# Response of the angle–angular momentum bound in a hindered rotor

## Question

The torsion of one silyl group against the other in the process gas disilane is modelled as a planar rotor,

$$H=\frac{L^2}{2I}+\frac{V_3}{2}(1-\cos 3\varphi),\qquad L=-i\hbar\frac{d}{d\varphi},$$

with $2\pi$-periodic wave functions and reduced moment of inertia $I$. Assume $B=\hbar^2/2I=$ 0.35 meV and $V_3=$ 50 meV; all results belong to this model. The angle, in radians, takes values in $[\theta_0,\theta_0+2\pi)$. In the reference case the rotor is in its ground state and the cut lies on a barrier top, $\theta_0=-\pi/3$.

Derive the lower bound on $\Delta L\,\Delta\varphi$. Predict, first by reasoning and then by calculation, how the ground-state product and its bound respond to each separate change:

**(a)** The cut is moved to a well bottom, $\theta_0=0$.

**(b)** The barrier is doubled. Consider both cuts.

**(c)** $I$ is doubled at fixed $V_3$, as a model of deuteration.

**(d)** The barrier is lowered to $V_3=B$.

**(e)** Finally, treat one well as a harmonic oscillator in the state $\sqrt{1-p}\,|0\rangle+\sqrt p\,|1\rangle$. Find the response of the number–phase product and its bound when $p$ rises from 0.1 to 0.5, with the phase cut at $-\pi$.

## Solution

### The inequality

Let $\psi$ be normalised, continuous and periodic, with a square-integrable derivative, and let $P=|\psi|^2$. The Schwarz inequality for $(L-\langle L\rangle)\psi$ and $(\varphi-\langle\varphi\rangle)\psi$ gives

$$\Delta L\,\Delta\varphi\ge\big|\langle L\psi|\varphi\psi\rangle-\langle L\rangle\langle\varphi\rangle\big|\ge\big|\mathrm{Im}\langle L\psi|\varphi\psi\rangle\big|,$$

because the means are real. Integration by parts, with $P(\theta_0+2\pi)=P(\theta_0)$, yields

$$\mathrm{Im}\langle L\psi|\varphi\psi\rangle=\frac\hbar2\int_{\theta_0}^{\theta_0+2\pi}\varphi\,P'(\varphi)\,d\varphi=\frac\hbar2\,[2\pi P(\theta_0)-1].$$

The product $U$ and its bound $b$, both in units of $\hbar$, therefore obey

$$U\equiv\frac{\Delta L\,\Delta\varphi}{\hbar}\ \ge\ b\equiv\frac12\,\big|1-2\pi P(\theta_0)\big|.\tag{1}$$

### The reference case

**Reasoning.** Dividing $H$ by $B$ shows that the eigenfunctions depend on the single ratio $\lambda=V_3/B$. The ground state is nodeless and nondegenerate, so it is even and has period $2\pi/3$.

At a small distance $x$ from a minimum the potential is $9V_3x^2/4$. This oscillator has the quantum $\hbar\omega=3\sqrt{V_3B}$ and a Gaussian ground-state density of variance

$$\sigma^2=\frac{1}{3\sqrt\lambda}.$$

For $\sigma\ll\pi/3$, represent $P$ by three separate Gaussians of weight $1/3$; here $\sigma=$ 0.167. The peaks lie at $0$ and $\pm2\pi/3$ from the centre of the interval, and the density at the cut is taken as zero. Hence

$$\Delta L\approx\frac{\hbar}{2\sigma},\qquad \Delta\varphi^2\approx\frac{8\pi^2}{27}+\sigma^2,\qquad b\approx\frac12,\tag{2}$$

which predicts $U\approx$ 5.14.

**Calculation.** Expand $\psi=(2\pi)^{-1/2}\sum_k c_ke^{3ik\varphi}$, keeping $|k|\le12$. The matrix $H/B$ has diagonal elements $9k^2+\lambda/2$ and elements $-\lambda/4$ between neighbouring $k$. Its lowest normalised eigenvector is real, with $c_{-k}=c_k$. For both cuts $P$ is symmetric about the centre of the interval, so $\langle\varphi\rangle=\theta_0+\pi$ and

$$\Delta L^2=9\hbar^2\sum_k k^2c_k^2,\qquad 2\pi P(\theta_0)=\Big(\sum_k c_k\cos3k\theta_0\Big)^2,$$

$$\Delta\varphi^2=\frac{\pi^2}{3}+\frac29\sum_{k\ne l}c_kc_l\,\frac{\cos3(k-l)\theta_0}{(k-l)^2}.$$

These sums give $U=$ 4.97 and $b=$ 0.500.

### (a) Moving the cut

**Reasoning.** The state is unchanged, and so is $\Delta L$. The new cut splits one peak and places its halves at opposite ends of the interval, so $\Delta\varphi$ and $U$ rise. Two peaks now lie at $\pm\pi/3$ from the centre, and two half peaks at distance $\pi-|x|$, with $\langle|x|\rangle=\sigma\sqrt{2/\pi}$. Thus

$$\Delta\varphi^2\approx\frac{11\pi^2}{27}-\frac{2\sqrt{2\pi}}{3}\,\sigma+\sigma^2,\qquad 2\pi P(0)\approx g\equiv\frac{\sqrt{2\pi}}{3\sigma}.\tag{3}$$

The predicted rise of $U$ is 13.0 %, and $b$ should rise to $(g-1)/2=$ 2.00.

The bound does not change monotonically along the way. It vanishes where $2\pi P=1$, at a distance $\sigma\sqrt{2\ln g}=$ 0.300 rad from the minimum.

**Calculation.** $U$ rises by 12.9 %, and $b$ reaches 1.94. The bound vanishes at a distance of 0.305 rad from the minimum.

### (b) Doubling the barrier

**Reasoning.** Since $\sigma\propto\lambda^{-1/4}$, each peak narrows and $\Delta L$ grows by the factor $2^{1/4}$, or 18.9 %. The narrowing does not compensate for this in the product, because $\Delta\varphi$ in (2) is dominated by the spacing of the wells: it should fall by just 0.14 %. So $U$ rises by nearly the same factor as $\Delta L$.

With the cut on a barrier top, $b$ stays near $1/2$. With the cut in a well, the taller peak raises $b$ to $(2^{1/4}g-1)/2$, an increase of 23.6 %.

**Calculation.** $\Delta L$ rises by 20.2 %. For the barrier cut, $\Delta\varphi$ falls by 0.16 %, $U$ rises by 20.0 %, and $b$ remains 0.500, so the inequality becomes looser. For the well cut, $b$ rises by 25.0 %.

### (c) Doubling the moment of inertia

**Reasoning.** Halving $B$ gives a Hamiltonian equal to half that of (b). The ground state is the same, so $\Delta L$, $\Delta\varphi$, $U$ and $b$ respond as in (b).

The energy distinguishes the two changes. The estimate $E_0\approx\hbar\omega/2$ is multiplied by $\sqrt2$ in (b) and divided by $\sqrt2$ in (c).

**Calculation.** From 6.07 meV, the ground-state energy rises to 8.67 meV in (b) and falls to 4.34 meV in (c). The factors are 1.43 and 0.714.

### (d) Lowering the barrier

**Reasoning.** As $\lambda\to0$ the state approaches the uniform eigenstate with $L=0$. Then $\Delta L\to0$ while $\Delta\varphi\to\pi/\sqrt3$ stays finite. Thus $U$ falls to zero, and by (1) so does $b$.

First-order perturbation theory gives $c_{\pm1}=a=\lambda/36$. To leading order in $a$,

$$\Delta L\approx3\sqrt2\,a\hbar,\qquad 2\pi P\approx1+4a\cos3\varphi,$$

$$U\approx\sqrt6\,\pi a,\qquad b\approx2a.$$

Both vanish linearly with the barrier, and $U/b\to\pi\sqrt{3/2}$. For $\lambda=1$ the predictions are $U\approx$ 0.214 and $b\approx$ 0.0556.

**Calculation.** The sums give $U=$ 0.213 and $b=$ 0.0543. The product lies below $1/2$ and satisfies (1). An inequality without the boundary term would be false for this state.

The bound for the barrier cut levels off at $1/2$ as the barrier grows, whereas the bound for the well cut and both products keep rising. The curves show the calculated $U$ and $b$ against $V_3$ at fixed $B=$ 0.35 meV, together with the Gaussian estimate (2) of $U$ for the barrier cut, which holds only for high barriers. At low barriers the two cuts give nearly the same results, and $U$ and $b$ vanish linearly with $V_3$, the product always staying above its bound.

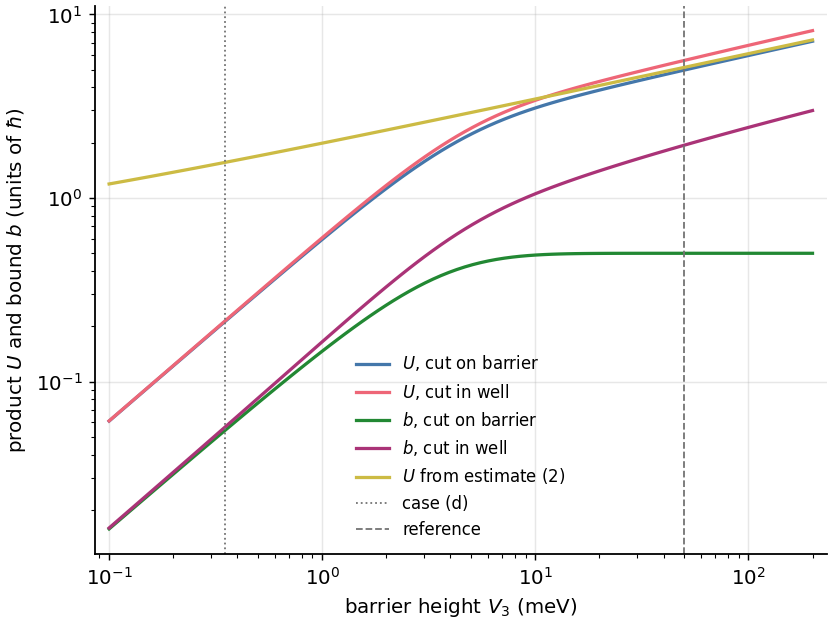

The calculated values for (a) to (d) are:

| Case | $\theta_0$ | $\Delta L/\hbar$ | $\Delta\varphi$ | $2\pi P(\theta_0)$ | $U$ | $b$ |
|---|---|---|---|---|---|---|
| Reference | $-\pi/3$ | 2.89 | 1.719 | 4.9 × 10⁻⁶ | 4.97 | 0.500 |
| (a) | $0$ | 2.89 | 1.940 | 4.88 | 5.61 | 1.94 |
| (b), (c) | $-\pi/3$ | 3.48 | 1.716 | 7.8 × 10⁻⁹ | 5.97 | 0.500 |
| (b), (c) | $0$ | 3.48 | 1.950 | 5.85 | 6.78 | 2.42 |
| (d) | $-\pi/3$ | 0.118 | 1.807 | 0.891 | 0.213 | 0.0543 |

### (e) Number and phase

For an oscillator state $\sum_{n\ge0}d_n|n\rangle$ with finite $\Delta N$, the canonical distribution of the oscillation phase $\theta$ is

$$P(\theta)=|\chi(\theta)|^2,\qquad \chi(\theta)=\frac{1}{\sqrt{2\pi}}\sum_{n\ge0}d_ne^{-in\theta}.$$

The function $\chi$ is periodic, and $N$ acts on it as $i\,d/d\theta$. The derivation of (1) therefore applies with $L/\hbar$ replaced by $-N$:

$$\Delta N\,\Delta\theta\ge\frac12\,\big|1-2\pi P(\theta_0)\big|.\tag{4}$$

**Reasoning.** Put $s=\sqrt{p(1-p)}$. The given state has $\Delta N=s$ and $2\pi P=1+2s\cos\theta$. Equalising the two populations strengthens the interference and moves probability from the cut at $-\pi$ towards $\theta=0$. The bound equals $s$, so it grows by the factor 1.67. The phase distribution sharpens, so the product must grow by a smaller factor, if it grows at all.

**Calculation.** The mean phase is zero, and $\int_{-\pi}^{\pi}\theta^2\cos\theta\,d\theta=-4\pi$ gives

$$\Delta\theta^2=\frac{\pi^2}{3}-4s,\qquad \Delta N\,\Delta\theta=s\sqrt{\frac{\pi^2}{3}-4s}.$$

The squared product has the derivative $2s(\pi^2/3-6s)$ with respect to $s$. This is positive throughout $0<s\le1/2$, so the product does grow.

It rises from 0.434 to 0.568, a factor of 1.31, while the bound rises from 0.300 to 0.500. Their ratio equals $\Delta\theta$ and falls from 1.45 to 1.14. Inequality (4) thus becomes tighter but remains strict, since the ratio is at least $\sqrt{\pi^2/3-2}>1$ for $0<p<1$.